Dear colleague,

The fading output of a powder source can be estimated from how its grains shrink, and one premise of that estimate deserves your attention before you decide when to change a bis(cyclopentadienyl)magnesium charge feeding GaN growth. The premise is that all grains shrink equally. If the powder lies still in the carrier gas, the upstream grains shrink first, and the source falls below its tolerance with more powder left than the estimate says.

**The estimate and its premises**

Take $N$ equal grains of total initial area $A_0$, each keeping its shape as it shrinks. Carrier gas passes through the powder in plug flow at a constant volume rate $Q$. The temperature, the equilibrium vapour concentration $c_s$ and the transfer coefficient $k$ are constant, and the vapour stored in the gas is neglected against the solid. Define the initial number of transfer units as

$$N_0=\frac{kA_0}{Q}.$$

Label each grain by $\xi$, the fraction of the original charge that lies upstream of it, so that $\xi$ runs from 0 at the inlet to 1 at the outlet. Let $y$ be a grain's linear size divided by its initial size. Its remaining mass fraction is then $m=y^3$ and its area fraction is $y^2$. With $w=1-c/c_s$ for the local undersaturation of the gas, the vapour balance reads

$$\frac{\partial w}{\partial \xi}=-N_0\,y^2\,w,\qquad w(0)=1.$$

The shortfall at the outlet, $e=w(1)$, therefore obeys

$$\ln\frac1e=N_0\int_0^1 y^2\,d\xi=N_0\int_0^1 m^{2/3}\,d\xi .$$

This is where equal shrinkage enters. If every grain has the same $m$, it equals the remaining fraction $f$ of the whole charge, and the integral is $f^{2/3}$. The saturation and the remaining fraction at a chosen shortfall are then

$$1-e=1-\exp\!\left(-N_0f^{2/3}\right),\qquad f=\left[\frac{\ln(1/e)}{N_0}\right]^{3/2},$$

the second for $N_0\ge\ln(1/e)$, since $f$ cannot exceed 1.

**What the gas does to grains that stay in place**

Measure time by $\theta=Qc_st/M_0$, with $M_0$ the initial mass of the charge. One unit of $\theta$ is the time in which fully saturated gas would carry away the whole charge. What the gas gains, the grains lose:

$$\frac{\partial (y^3)}{\partial\theta}=\frac{\partial w}{\partial\xi}=-N_0y^2w
\quad\Longrightarrow\quad
\frac{\partial y}{\partial\theta}=-\frac{N_0}{3}\,w .$$

A grain's size thus falls at a rate set by the undersaturation where it sits. Equal shrinkage follows if the powder is mixed so fast, compared with its depletion, that every grain samples all positions equally. In a powder at rest, the inlet grains face $w=1$ while the outlet grains face $w=e$.

The direction of the error follows at once. The function $m^{2/3}$ is concave, so for a given mean $f$ Jensen's inequality gives

$$\int_0^1m^{2/3}\,d\xi\le f^{2/3}.$$

Uneven shrinkage leaves less area for the same remaining mass. Under the other premises, the equal-shrinkage law is an upper bound on the saturation.

**The first correction**

Let $\delta=1-f$ be the fraction of the charge already withdrawn, and take $\delta$ small at fixed $N_0$. At the start $w=\exp(-N_0\xi)$, so

$$m=1-N_0\theta\,e^{-N_0\xi}+O(\theta^2),\qquad \delta=\theta\left(1-e^{-N_0}\right)+O(\theta^2).$$

(Here $e^{-N_0\xi}$ is the exponential function; elsewhere $e$ alone is the shortfall.) The deviation of a grain from the mean is, to first order,

$$m-f=-\delta\,[g(\xi)-1],\qquad g(\xi)=\frac{N_0e^{-N_0\xi}}{1-e^{-N_0}},$$

where $g$ has mean 1. Its variance along the bed is

$$\int_0^1(g-1)^2d\xi=\frac{N_0}{2}\,\frac{1+e^{-N_0}}{1-e^{-N_0}}-1=\frac{N_0}{2}\coth\frac{N_0}{2}-1 .$$

Now expand $m^{2/3}$ about $f$. The linear term averages to zero, and the quadratic term has the coefficient $-\tfrac19f^{-4/3}$, which is $-\tfrac19$ to leading order. Hence

$$\ln\frac1e=N_0f^{2/3}-C\,\delta^2+O(\delta^3),\qquad
C=\frac{N_0}{9}\left[\frac{N_0}{2}\coth\frac{N_0}{2}-1\right].$$

At equal remaining mass, the shortfall is larger than the simple law gives by the factor $\exp(C\delta^2)$, to this order. There is no term linear in $\delta$, because a small redistribution of mass among equal grains leaves their total area unchanged to first order. For small $N_0$ the coefficient tends to $N_0^3/108$: a short bed exposes all its grains to nearly the same gas.

**The full course of depletion**

The expansion needs the inlet grains to have lost little of their mass, and at the end of service they may have gone. The two balances can be integrated without it. Differentiate the size equation with respect to $\xi$ and insert the mass balance:

$$\frac{\partial^2y}{\partial\xi\,\partial\theta}=-\frac{N_0}{3}\frac{\partial w}{\partial\xi}=-\frac{N_0}{3}\frac{\partial(y^3)}{\partial\theta}.$$

Integrating over time from $y=1$ everywhere gives the profile equation

$$\frac{\partial y}{\partial\xi}=\frac{N_0}{3}\left(1-y^3\right),$$

which holds for every grain still present. Dividing the vapour balance by it shows that $w/(1-y^3)$ is the same at all positions. Define

$$\Phi(y)=\int_0^y\frac{du}{1-u^3}=-\frac{\ln(1-y)}{3}+\frac{\ln(1+y+y^2)}{6}+\frac{1}{\sqrt3}\left[\arctan\frac{2y+1}{\sqrt3}-\frac{\pi}{6}\right].$$

While the inlet grains survive, write $y_0$ and $y_1$ for the sizes at inlet and outlet. Then

$$\Phi(y_1)-\Phi(y_0)=\frac{N_0}{3},\qquad e=\frac{1-y_1^3}{1-y_0^3},\qquad f=1-\frac{3}{N_0}(y_1-y_0).$$

The last relation is the profile equation integrated over the bed. The inlet grains vanish at $\theta=3/N_0$. After that, an edge of exhausted powder at $\xi_f$ moves downstream, with $y=0$ and $w=1$ at the edge. The outlet shortfall becomes $e=1-y_1^3$, and the surviving part of the bed has the length $1-\xi_f=3\Phi(y_1)/N_0$. Integrating $y^3$ over that part gives

$$f=\frac{3}{N_0}\left[\Phi(y_1)-y_1\right],\qquad y_1=(1-e)^{1/3},\qquad N_0\ge3\,\Phi(y_1).$$

This replaces the $3/2$-power law at the end of service. The remaining fraction now falls as $1/N_0$ instead of $N_0^{-3/2}$.

**How large it is for your source**

I use a model powder source of your kind, so the numbers belong to the model and are not measured properties of the magnesium compound. I assume 5000 spherical grains of radius 0.5 mm, a transfer coefficient of 5 mm/s and a gas flow of 8 cm³/s at source conditions. These give $N_0=$ 9.82 and a charge of 2.62 cm³ of solid.

Early in service the correction is modest. With 10 % of the charge withdrawn, the first correction lowers $\ln(1/e)$ by 0.0426, which raises the shortfall by 4.4 % of its own value. The full solution lowers $\ln(1/e)$ by 0.0459, so the first correction lies within a tenth of the full one. The shortfall itself is then 0.011 %, well below a tolerance of 1 %.

At the end of service the difference affects your change date. Let the source count as spent when its output is 1 % below saturation:

- Equal shrinkage puts this point at 32.1 % of the charge remaining.
- Grains at rest put it at 42.4 % remaining, with the upstream 27.1 % of the original bed already exhausted.

The usable part of the charge falls from 67.9 % to 57.6 %. If you ran on to the remaining fraction that the simple law allows, the shortfall would be 2.76 %, or 2.8 times the tolerance. At constant flow the precursor feed is proportional to the saturation, so it would be low by that same percentage.

The remaining fraction $f$ is varied in the figure at fixed $N_0=$ 9.82, and the outlet shortfall $e$ is plotted for both premises, over a range in which the inlet grains of the resting powder have already gone. As the charge runs down, the curve for grains at rest stays above the one for equal shrinkage, so it crosses the tolerance while more of the charge remains.

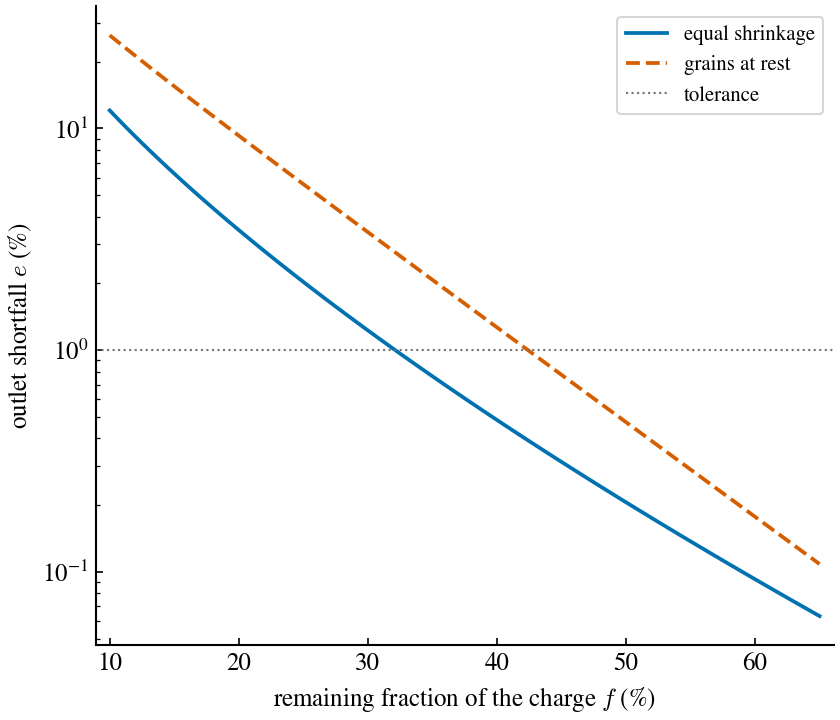

**What a larger charge buys**

For spheres of initial radius $r$, the ratio of solid volume to transfer units is $V_0/N_0=rQ/(3k)$. For $N_0\ge3\,\Phi(y_1)$, the solid left at the end of service is therefore

$$V_{\rm left}=\frac{rQ}{k}\left[\Phi(y_1)-y_1\right],$$

which does not contain the number of grains. Adding more of the same powder at the same flow lengthens the service but leaves the same residue. The equal-shrinkage law instead predicts a residue proportional to $N^{-1/2}$. For the model source the two laws give:

| Solid left at the tolerance | Original charge | Twice the grains |
|---|---|---|
| Equal shrinkage | 0.841 cm³ | 0.595 cm³ |
| Grains at rest | 1.11 cm³ | 1.11 cm³ |

For a powder that stays in place, I would therefore plan the change by a fixed residue, $V_{\rm left}$, for any charge with $N_0\ge3\,\Phi(y_1)$. The $3/2$-power law belongs to a powder that is kept mixed.